How a thin metal film answers a change: thickness, faces, heat, defects

The question

I start from a model metal film of thickness d = 50 nm at 300 K. Its bulk mean free path is assumed to be λ = 6.6 nm, and both faces are assumed to scatter diffusely, p = 0. The specularity p is the fraction of electrons that a face reflects like a mirror. I then change one condition at a time and go back to the starting film before the next change.

1. The thickness is reduced to 25 nm.
2. Both faces are smoothed to p = 0.5.
3. One face becomes a perfect mirror, p = 1, and the other stays diffuse.
4. The film is heated to 400 K.
5. Point defects are added at 300 K until the bulk scattering rate has doubled.

In each case, does the film's resistivity rise or fall, and by how much?

Conventions and premises

The film resistivity ρ is the electric field divided by the current density averaged over the thickness. The bulk resistivity of the starting metal at 300 K is ρ0. I measure every response on that one scale:

Δ = (ρ after − ρ before)/ρ0.

The electrons are a degenerate free-electron gas with a spherical Fermi surface, Fermi speed v_F and one relaxation time τ, so λ = v_F τ. The field is weak, uniform and parallel to the faces. The film has uniform thickness and no grain boundaries.

For change 4 I assume that the bulk scattering rate 1/τ is proportional to T, and that thickness, specularity, electron density n, mass m and v_F do not depend on T. For change 5 I assume that the defects add to the bulk scattering rate and alter nothing else.

The law I want to use is

ρ = ρ0 [1 + 3λ(1 − p)/(8d)], to first order in λ/d, for two equal faces.

In a changed metal, ρ0 and λ in this formula take their new values. I derive the law first, because the derivation also says what to do with two unequal faces.

Where the law comes from

Let the faces lie at z = 0 and z = d, and let the field E point along x. The electron charge is −e. I write the distribution as f0 + g, with f0 the equilibrium part. The linearised Boltzmann equation is

v_z ∂g/∂z + g/τ = e E v_x ∂f0/∂ε.

Far from any face the solution is g_b = e E τ v_x ∂f0/∂ε. I set g = h g_b, so that h = 1 means full bulk response. With u = |v_z|/v_F, the electrons moving away from the face z = 0 obey

λu ∂h/∂z + h = 1, hence h = 1 − A exp(−z/(λu)).

Those moving the other way have h = 1 − B exp(−(d − z)/(λu)).

A mirror reflection keeps v_x and therefore keeps g. A diffuse reflection sends electrons back with no drift, so it contributes nothing to g. With q = exp(−d/(λu)) and specularities p1 at z = 0 and p2 at z = d, the boundary conditions read

1 − A = p1 (1 − Bq),
1 − B = p2 (1 − Aq).

For equal faces A = B = (1 − p)/(1 − pq).

Each direction enters the current with weight v_x². Averaged over the angle around z, this is v_F²(1 − u²)/2. Normalised on 0 < u < 1, the weight is (3/2)(1 − u²). The average of exp(−z/(λu)) over the thickness is (λu/d)(1 − q). With κ = d/λ the conductivity ratio for equal faces is therefore

σ/σ0 = 1 − [3(1 − p)/(2κ)] ∫ u(1 − u²)(1 − q)/(1 − pq) du, from u = 0 to 1.

Here σ0 is the bulk conductivity of the metal the film is made of.

Now let the film be thick. Since u ≤ 1, q is at most exp(−κ). I rewrite the last factor as

(1 − q)/(1 − pq) = 1 − (1 − p)q/(1 − pq).

The subtracted fraction lies between 0 and q, because 1 − p ≤ 1 − pq. The remaining integral of u(1 − u²) is 1/4. So

σ/σ0 = 1 − a + δ, with a = 3λ(1 − p)/(8d) and 0 ≤ δ ≤ a exp(−κ).

Inverting this gives ρ/ρ0 = 1 + a + a² + …, where the dots stand for terms of third order in a and for exponentially small ones. The first two terms are the law.

For the starting film κ = 7.58 and a = 0.0495. The law puts its resistivity 4.95 % above the bulk value.

A picture to reason with

I want something I can use without redoing the integral. Take one face of a very thick piece of metal. Half of the electrons are moving away from it, and they carry the deficit (1 − p) exp(−z/(λu)). Integrating this deficit over z and over the directions gives a length:

w = (1/2) ∫ (3/2)(1 − u²)(1 − p) λu du = 3λ(1 − p)/16.

The face costs as much current as removing a layer of thickness w from bulk metal would. I call w the lost width. For a diffuse face of the starting film it is 1.24 nm. When d is well above λ the two faces act independently, and the film conducts like bulk metal of thickness d − w1 − w2. To first order

ρ/ρ0 = 1 + (w1 + w2)/d.

With equal faces this is the law again. With unequal ones, the mean of p1 and p2 takes the place of p.

One more relation is needed for changes 4 and 5. The bulk resistivity is m/(n e² τ), which equals m v_F/(n e² λ). The product of bulk resistivity and mean free path is therefore m v_F/(n e²), and it contains no scattering rate.

Prediction by reasoning

Change 1, half the thickness. The lost widths belong to the faces and stay as they are. They are now taken out of half as much metal, so the lost fraction doubles. The resistivity rises, and the rise equals the surface excess that the film already had: Δ = +a.

Change 2, both faces at p = 0.5. Half of the electrons that used to lose their drift at a face now keep it. Each lost width is halved. The resistivity falls by half of the surface excess: Δ = −a/2.

Change 3, one mirror face. The mirror has no lost width, and the diffuse face keeps all of its own. The sum w1 + w2 is again halved, so I expect the same answer as for change 2: Δ = −a/2. To this order the resistivity does not tell me whether the improvement is shared by the faces or sits on one of them.

Change 4, heating. Here two tendencies oppose each other, and it is easy to pick the wrong one. The mean free path shrinks, so the lost widths shrink, and the ratio of film to bulk resistivity moves towards 1. That might suggest a falling resistivity. But the bulk resistivity by which the ratio is multiplied has grown. The surface part of ρ is the bulk resistivity times (w1 + w2)/d, and it contains the product of bulk resistivity and λ, which is fixed. So the surface part does not move, and the whole response is the bulk one: Δ = T2/T1 − 1, where T1 and T2 are the temperatures before and after heating. The resistivity rises.

Change 5, added defects. The argument is the same, since it never asked what scatters the electrons in the bulk. The bulk resistivity doubles, and the surface part stays put. The resistivity rises by one full ρ0: Δ = +1.

Prediction by calculation

Now I put the numbers into the law, with all responses in percent of ρ0.

Change 1. The surface term goes from 3λ/(8d) = 0.0495 to 0.0990. The difference is Δ = +4.95 %.

Change 2. The factor 1 − p goes from 1 to 0.500, and the surface term drops to 0.0248. This gives Δ = −2.48 %.

Change 3. The mean specularity is 1/2, so the surface term is 0.0248, and Δ = −2.48 %.

Change 4. The mean free path becomes λ T1/T2 = 4.95 nm, and the bulk resistivity becomes 1.33 ρ0. The film's excess over its own bulk value falls from 4.95 % to 3.71 %. Multiplied by the larger bulk resistivity, this excess is 4.95 % of ρ0, as before heating. What remains is Δ = +33.33 %.

Change 5. The mean free path becomes 3.30 nm and the bulk resistivity 2ρ0. The excess over the film's own bulk value is halved to 2.48 %, and twice that is the old surface part. So Δ = +100.00 %.

Signs and sizes agree with the reasoning in all five cases.

Check against the full integral

The law is a first-order statement, so I also evaluate the integral for σ/σ0 before and after each change, invert it, and take the difference. For change 3 the integral needs the unequal-face solution. With p1 = 0 and p2 = 1 the boundary conditions give A = 1 and B = q. The deficit then contains

(1 − q)(A + B)/2 = (1 − q²)/2.

Since q² = exp(−2d/(λu)), this is the integral for a film of thickness 2d with two diffuse faces. A mirror face unfolds the film into one of twice the thickness, and this holds for every ratio d/λ within the premises.

Responses Δ in percent of ρ0:

Change 1, thickness halved: law +4.95, integral +5.74
Change 2, both faces smoother: law −2.48, integral −2.67
Change 3, one mirror face: law −2.48, integral −2.67
Change 4, heated: law +33.33, integral +33.27
Change 5, defects added: law +100.00, integral +99.87

The differences between the columns have a source I can name. The next term in ρ/ρ0 is a², evaluated with the surface term of each state. Carrying it through gives

change 1: Δ = a + 3a²,
changes 2 and 3: Δ = −a/2 − 3a²/4,
change 4: Δ = (θ − 1) − a²(1 − 1/θ), with θ = T2/T1,
change 5: Δ = 1 − a²/2.

Here a is the value for the starting film. The second-order term strengthens the response to thickness and to specularity. It weakens the response to heat and to defects, because the surface part then shrinks slightly instead of standing still. For change 1 the second-order formula gives +5.69 %, which accounts for most of the gap between law and integral.

The integral lies above the law at every thickness shown, and the gap widens as the film gets thinner. The curves give ρ/ρ0 against d for two equal faces, with p = 0 and p = 0.5, while λ is held at 6.6 nm. At the same thickness the gap is smaller for the smoother faces.

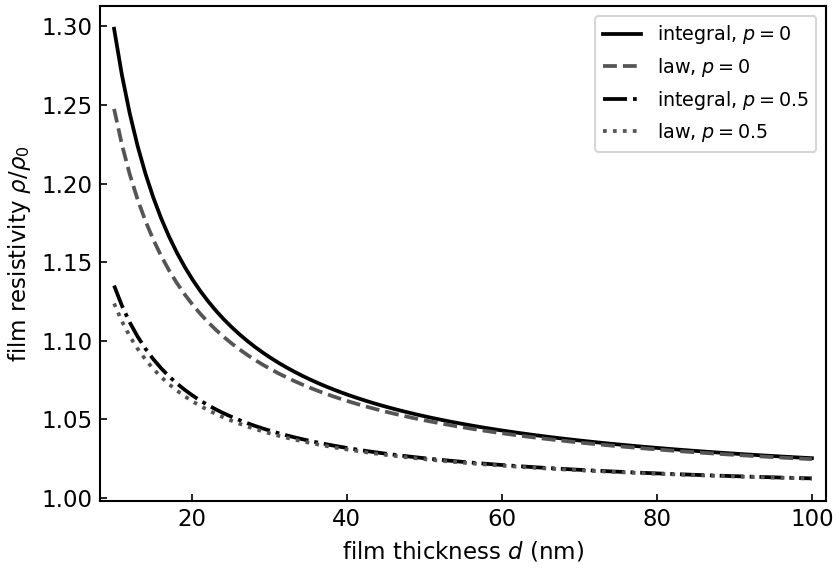

What the comparison teaches

Two of the changes bring the film to the same ratio of film to bulk resistivity and yet have opposite signs. A mirror face unfolds the film to thickness 2d, and added defects halve λ. Both act like a doubling of d/λ between diffuse faces, so in both cases the film stands 2.48 % above its own bulk value by the law. The mirror lowers ρ and the defects raise it. The ratio alone cannot give the sign of a response when the bulk resistivity has changed too. I have to multiply it out first.

Heating shows the same thing from another side. The absolute rise is the bulk rise, but it starts from a higher resistivity. As a fraction of the film's own resistivity the law gives (θ − 1)/(1 + a), which is 31.8 %, against 33.3 % in the bulk. The integral gives 31.6 %. A film with surface scattering therefore has a smaller relative temperature response than its bulk metal, although the slope of ρ against T is the same to first order.

For change 1 the sheet resistance ρ/d responds far more strongly than ρ. Halving the thickness doubles it by geometry alone, and the surface term adds to that. The law gives a factor of 2.09, and the integral gives 2.11.

A last test of the reasoning combines changes 1 and 2. The surface term depends on thickness and specularity through (1 − p)/d. Halving d and halving 1 − p together should leave ρ where it was. The integral gives a ratio of new to old resistivity of 0.99992. The second-order terms cancel here as well, because they are built from the same a. What is left comes from δ, the exponentially small part, which records electrons that cross from one face to the other without a bulk collision.

The answer in short: halving the film's thickness raises its resistivity by the surface excess it already has. Making both faces half specular, or one face a mirror, removes half of that excess. Heat and defects raise the resistivity by the bulk amount and leave the surface part unchanged to first order in λ/d.